## Which coupling factors decide whether a piezoelectric data set is stable?

I am modelling a [001]-poled PMN-PT crystal, the active layer of an on-chip actuator, with effective symmetry $C_{4v}$. From the compliances $s^E$, the piezoelectric coefficients $d$ and the permittivities $\varepsilon^T$ I can form many coupling factors: $d_{33}^2/(s_{33}^E\varepsilon_{33}^T)$, $d_{31}^2/(s_{11}^E\varepsilon_{33}^T)$, $k_p$, $k_t$, $k_{15}$.

Which combinations do not depend on the axes or on the loading? What bound does a positive stored energy put on them? And is it enough to check that each $d_{ij}^2/(s_{jj}^E\varepsilon_{ii}^T)$ is below 1?

---

## Answer

The invariant factors are the eigenvalues $k_i^2$ of $1-\varepsilon^S(\varepsilon^T)^{-1}$. A positive energy puts them in $[0,1)$, and the largest one bounds every static factor defined below. Checking the individual ratios is not enough, as the model crystal at the end shows.

### 1. Premises and conventions

Stress $T$ and strain $S$ are six-component columns in Voigt notation, with engineering shear strains ($S_4=2S_{23}$ and so on), so that $T\cdot dS$ is the mechanical work per volume. Field $E$ and displacement $D$ have three components. Units are SI, permittivities are absolute unless called relative, and $\mathsf t$ marks a transpose.

The reference state is the poled crystal at $T=0$, $E=0$, and $S$ and $D$ are counted from their values there. Fields are uniform, temperature is fixed, and the response is linear and lossless:

$$S=s^E T+d^{\mathsf t}E,\qquad D=d\,T+\varepsilon^T E. \tag{1}$$

The superscript names the quantity held constant: $\varepsilon^T$ is the permittivity at constant stress, $\varepsilon^S$ the one at constant strain.

Because the response is lossless, the work $T\cdot dS+E\cdot dD$ is the differential $dU$ of a stored energy density. The function $G=U-T\cdot S-E\cdot D$ then has $dG=-S\cdot dT-D\cdot dE$. Equality of its mixed second derivatives makes $s^E$ and $\varepsilon^T$ symmetric and puts the same $d$ in both lines of (1).

Raise $T$ and $E$ together in proportion from zero. By linearity $S$ and $D$ grow in the same proportion, so the work integrates to $U=\tfrac12(T\cdot S+E\cdot D)$. Inserting (1) gives

$$2U=T\cdot s^E T+2\,T\cdot d^{\mathsf t}E+E\cdot\varepsilon^T E. \tag{2}$$

**Stability premise:** $U>0$ for every $(T,E)\neq(0,0)$.

### 2. The energy as a sum of two squares

Putting $E=0$ in (2) shows that $s^E$ is positive definite. It therefore has an inverse $c^E=(s^E)^{-1}$, also positive definite.

Clamp the crystal, $S=0$. The first line of (1) gives $T=-c^E d^{\mathsf t}E$, and the second gives $D=\varepsilon^S E$ with

$$\varepsilon^S=\varepsilon^T-d\,c^E d^{\mathsf t}. \tag{3}$$

Now complete the square in (2):

$$2U=(T+c^E d^{\mathsf t}E)\cdot s^E(T+c^E d^{\mathsf t}E)+E\cdot\varepsilon^S E. \tag{4}$$

Expanding the first term produces $T\cdot s^ET+2T\cdot d^{\mathsf t}E+E\cdot d\,c^Ed^{\mathsf t}E$, and by (3) the last piece combines with $E\cdot\varepsilon^SE$ to $E\cdot\varepsilon^TE$.

For any $E\ne0$ the stress can be chosen so that the first square vanishes. Hence $U$ is positive definite if and only if both $s^E$ and $\varepsilon^S$ are. In that case $\varepsilon^T=\varepsilon^S+d\,c^Ed^{\mathsf t}$ is positive definite too, since $d\,c^Ed^{\mathsf t}$ has no negative eigenvalue.

### 3. The invariant factors lie in $[0,1)$

Define

$$M=1-\varepsilon^S(\varepsilon^T)^{-1}=d\,c^E d^{\mathsf t}(\varepsilon^T)^{-1}. \tag{5}$$

$M$ need not be symmetric, but it is similar to a symmetric matrix. With $B$ the positive symmetric square root of $\varepsilon^T$,

$$N=B^{-1}MB=B^{-1}d\,c^Ed^{\mathsf t}B^{-1}.$$

So the eigenvalues $k_i^2$ of $M$ are real. For a unit vector $v$, write $v=BE$. Then $E\cdot\varepsilon^TE=1$, and $v\cdot Nv$ equals the ratio

$$r(E)=\frac{E\cdot d\,c^Ed^{\mathsf t}E}{E\cdot\varepsilon^TE}=1-\frac{E\cdot\varepsilon^SE}{E\cdot\varepsilon^TE}. \tag{6}$$

The first form shows $r\ge0$. The second shows $r<1$, because $\varepsilon^S$ is positive definite. The eigenvalues of $N$ are values of $r$, so

$$0\le k_i^2<1. \tag{7}$$

By the Rayleigh principle for symmetric matrices, the largest eigenvalue is the maximum of $r$:

$$r(E)\le k_{\max}^2\quad\text{for every }E\neq0. \tag{8}$$

*Converse.* Suppose $s^E$ and $\varepsilon^T$ are positive definite and all $k_i^2<1$. Then $r(E)<1$ for every $E$, so $\varepsilon^S$ is positive definite by (6), and $U$ is positive definite by (4). Given positive $s^E$ and $\varepsilon^T$, the condition $k_{\max}^2<1$ is thus equivalent to stability.

*Invariance.* A rotation $Q$ of the axes turns both permittivities into $Q\varepsilon Q^{\mathsf t}$. Then $M$ becomes $QMQ^{\mathsf t}$, which has the same eigenvalues.

### 4. Bound on factors defined by a loading

Choose a stress pattern $T$ and a field $E$, both nonzero. In (2) the elastic part of the energy is $U_e=\tfrac12T\cdot s^ET$, the dielectric part is $U_d=\tfrac12E\cdot\varepsilon^TE$, and the cross term is $2U_m$ with $U_m=\tfrac12T\cdot d^{\mathsf t}E$. The static coupling factor of this loading is

$$k^2(T,E)=\frac{U_m^2}{U_eU_d}=\frac{(T\cdot d^{\mathsf t}E)^2}{(T\cdot s^ET)(E\cdot\varepsilon^TE)}. \tag{9}$$

With one stress component $T_j$ and one field component $E_i$ this is $d_{ij}^2/(s_{jj}^E\varepsilon_{ii}^T)$.

Write $T\cdot d^{\mathsf t}E$ as the scalar product of $(s^E)^{1/2}T$ and $(c^E)^{1/2}d^{\mathsf t}E$. The Cauchy–Schwarz inequality gives

$$(T\cdot d^{\mathsf t}E)^2\le(T\cdot s^ET)\,(E\cdot d\,c^Ed^{\mathsf t}E).$$

Dividing by the denominator of (9) and using (8),

$$k^2(T,E)\le r(E)\le k_{\max}^2<1. \tag{10}$$

If $d^{\mathsf t}E\ne0$, the first inequality becomes an equality for $T\propto c^Ed^{\mathsf t}E$. The bound $r(E)$ is then reached by a suitable stress pattern, in general one with several components.

### 5. Bound on factors defined by partial clamping

The factor $k_t$ belongs to a crystal whose lateral strains are held at zero, so it needs its own argument. Solve (1) for $T$ and set $e=d\,c^E$:

$$T=c^ES-e^{\mathsf t}E,\qquad D=e\,S+\varepsilon^SE. \tag{11}$$

The second line follows from $D=d(c^ES-c^Ed^{\mathsf t}E)+\varepsilon^TE$ and (3).

Let the strain be confined to a subspace $V$, $S=Pa$, where the columns of $P$ are a basis of $V$. No external force acts along the permitted strains, so $P^{\mathsf t}T=0$. With $H=P^{\mathsf t}c^EP$ and $b=P^{\mathsf t}e^{\mathsf t}E$ this reads $Ha=b$. The matrix $H$ is positive definite because $c^E$ is. Hence $a=H^{-1}b$, and the permittivity $\varepsilon^V$ under this clamping obeys

$$E\cdot\varepsilon^VE=E\cdot\varepsilon^SE+b\cdot H^{-1}b. \tag{12}$$

The last term is a maximum, since for any $a$

$$2b\cdot a-a\cdot Ha=b\cdot H^{-1}b-(a-H^{-1}b)\cdot H(a-H^{-1}b).$$

In terms of strain, $b\cdot H^{-1}b$ is the largest value of $2E\cdot eS-S\cdot c^ES$ for $S$ in $V$. Enlarging $V$ to a subspace $W$ that contains it cannot lower a maximum. Full clamping gives $\varepsilon^S$ and full freedom gives $\varepsilon^T$, so

$$E\cdot\varepsilon^SE\le E\cdot\varepsilon^VE\le E\cdot\varepsilon^WE\le E\cdot\varepsilon^TE. \tag{13}$$

The static factor for releasing the crystal from $V$ to $W$ is $1-E\cdot\varepsilon^VE/E\cdot\varepsilon^WE$. Replacing the numerator by its lower bound and the denominator by its upper bound in (13) gives

$$0\le1-\frac{E\cdot\varepsilon^VE}{E\cdot\varepsilon^WE}\le r(E)\le k_{\max}^2. \tag{14}$$

### 6. Symmetry $C_{4v}$

Take axis 3 along the poling direction. The nonzero constants are

$$s^E:\ s_{11}=s_{22},\ s_{12},\ s_{13}=s_{23},\ s_{33},\ s_{44}=s_{55},\ s_{66};$$

$$d=\begin{pmatrix}0&0&0&0&d_{15}&0\\0&0&0&d_{15}&0&0\\d_{31}&d_{31}&d_{33}&0&0&0\end{pmatrix},\qquad \varepsilon^T=\mathrm{diag}(\varepsilon_{11}^T,\varepsilon_{11}^T,\varepsilon_{33}^T).$$

All compliances $s_{ij}$ here are at constant field. The three rows of $d$ act on stress components that $s^E$ does not mix, so $d\,c^Ed^{\mathsf t}$ is diagonal, and so is $M$.

**Field along 1 or 2.** One shear stress couples, with $c_{44}^E=1/s_{44}$. Two eigenvalues are therefore equal:

$$k_{15}^2=1-\frac{\varepsilon_{11}^S}{\varepsilon_{11}^T}=\frac{d_{15}^2}{s_{44}\,\varepsilon_{11}^T}. \tag{15}$$

**Field along 3.** Call the third eigenvalue $k_z^2=1-\varepsilon_{33}^S/\varepsilon_{33}^T$. I reach $\varepsilon_{33}^S$ by clamping in two stages.

*Stage one: lateral clamping.* Set $S_1=S_2=0$. By symmetry $T_1=T_2$, and no shear is driven. The first line of (1) gives

$$0=(s_{11}+s_{12})T_1+s_{13}T_3+d_{31}E_3.$$

Solve for $T_1$ and insert it in the equations for $S_3$ and $D_3$:

$$S_3=\sigma T_3+\delta E_3,\qquad D_3=\delta T_3+\varepsilon^pE_3, \tag{16}$$

$$\sigma=s_{33}-\frac{2s_{13}^2}{s_{11}+s_{12}},\quad \delta=d_{33}-\frac{2s_{13}d_{31}}{s_{11}+s_{12}},\quad \varepsilon^p=\varepsilon_{33}^T-\frac{2d_{31}^2}{s_{11}+s_{12}}.$$

Here $\varepsilon^p$ is the permittivity of a layer with lateral strains blocked and its faces free of stress ($T_3=0$). The planar factor is (9) for the loading $T_1=T_2$ with $E_3$:

$$k_p^2=\frac{(2d_{31})^2}{2(s_{11}+s_{12})\varepsilon_{33}^T}=\frac{2k_{31}^2}{1+s_{12}/s_{11}},\qquad k_{31}^2=\frac{d_{31}^2}{s_{11}\varepsilon_{33}^T}. \tag{17}$$

Comparison with $\varepsilon^p$ shows $\varepsilon^p/\varepsilon_{33}^T=1-k_p^2$.

*Stage two: clamping the thickness.* Set $S_3=0$ in (16). Then $T_3=-\delta E_3/\sigma$ and

$$\varepsilon_{33}^S=\varepsilon^p-\frac{\delta^2}{\sigma}. \tag{18}$$

The thickness factor is defined by $k_t^2=e_{33}^2/(c_{33}^D\varepsilon_{33}^S)$. Solving (16) for $T_3$ identifies $c_{33}^E=1/\sigma$ and $e_{33}=\delta/\sigma$. At $D_3=0$, (11) gives $E_3=-e_{33}S_3/\varepsilon_{33}^S$, hence $c_{33}^D=c_{33}^E+e_{33}^2/\varepsilon_{33}^S$. Therefore

$$k_t^2=\frac{e_{33}^2}{c_{33}^E\varepsilon_{33}^S+e_{33}^2}=\frac{\delta^2/\sigma}{\varepsilon_{33}^S+\delta^2/\sigma}=\frac{\delta^2}{\sigma\varepsilon^p}, \tag{19}$$

and (18) becomes $\varepsilon_{33}^S/\varepsilon^p=1-k_t^2$.

Multiplying the two stages gives the result:

$$\boxed{k_z^2=1-\frac{\varepsilon_{33}^S}{\varepsilon_{33}^T}=1-(1-k_p^2)(1-k_t^2)} \tag{20}$$

The compliance $s_{66}$ has dropped out. Symmetry $C_{6v}$ has the same matrices with the added relation $s_{66}=2(s_{11}-s_{12})$, so (15) and (20) hold there unchanged.

### 7. Illustration: a model [001]-poled PMN-PT layer

The constants below are assumed, round parameters of a model crystal with effective symmetry $C_{4v}$. The results belong to this model.

| Quantity | Assumed values |
|---|---|
| $s_{11},\ s_{12},\ s_{13}$ (GPa$^{-1}$) | 0.07, −0.01, −0.05 |
| $s_{33},\ s_{44},\ s_{66}$ (GPa$^{-1}$) | 0.12, 0.014, 0.015 |
| $d_{31},\ d_{33},\ d_{15}$ (nm/V) | −1.2, 2.6, 0.15 |
| relative $\varepsilon_{11}^T,\ \varepsilon_{33}^T$ | 1600, 8000 |

The auxiliary quantities of (16) are $\sigma=$ 0.0367 GPa$^{-1}$ and $\delta=$ 0.600 nm/V. The factors follow:

| Factor | Value |
|---|---|
| $k_{31}^2$ | 0.290 |
| $k_{33}^2=d_{33}^2/(s_{33}\varepsilon_{33}^T)$ | 0.795 |
| $k_p^2$ | 0.678 |
| $k_t^2$ | 0.430 |
| $k_{15}^2$ (eigenvalue, twice) | 0.113 |
| $k_z^2$ (eigenvalue) | 0.816 |

The largest eigenvalue is $k_z^2$. It is below 1, and $s^E$ and $\varepsilon^T$ are positive definite, so the model is stable. All the other factors in the table lie below $k_z^2$, as (10) and (14) require.

The relative permittivity along the poling axis falls from 8000 in the free crystal to 2580 with lateral clamping and to 1470 with full clamping.

The stress pattern that reaches $k_z^2$ solves $s^ET=d^{\mathsf t}E$. Its components obey $\sigma T_3=\delta E_3$ and $(s_{11}+s_{12})T_1=d_{31}E_3-s_{13}T_3$. This gives $T_1=T_2=$ −0.389 $T_3$: the lateral stresses oppose the axial one.

**Why the individual ratios do not suffice.** Enter $d_{31}$ with the wrong sign and leave everything else alone. The factors $k_{31}^2$, $k_{33}^2$, $k_{15}^2$ and $k_p^2$ contain squares of single coefficients, so they keep their values below 1. But $\delta$ changes to 4.60 nm/V, and (18) now gives $k_z^2=$ 8.82.

That exceeds 1, so $\varepsilon_{33}^S$ is negative. By (4), the state with field $E_3$ and stress $T=-c^Ed^{\mathsf t}E$ has energy density $U=\tfrac12\varepsilon_{33}^SE_3^2<0$. This data set describes an unstable crystal although every ratio $d_{ij}^2/(s_{jj}\varepsilon_{ii}^T)$ passes.

Whereas $k_{31}^2$ and $k_{33}^2$ are the same for either sign of $d_{31}$, the eigenvalue $k_z^2$ is not: it lies below 1 at the model value $d_{31}=$ −1.2 nm/V and far above 1 at the opposite value. The curves show the three factors against $d_{31}$, with all other constants of the model held fixed. Both ratios stay below 1 over the whole range shown, even where $k_z^2$ exceeds the stability limit.

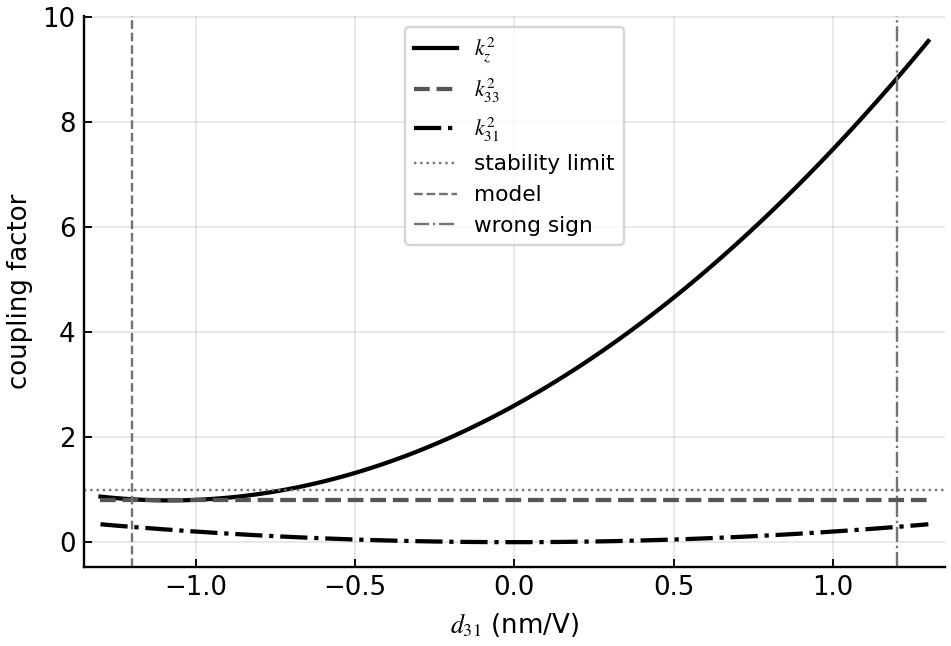

For $C_{4v}$, the complete check is therefore: $s^E$ and $\varepsilon^T$ positive definite, $k_{15}^2<1$, and $k_z^2<1$.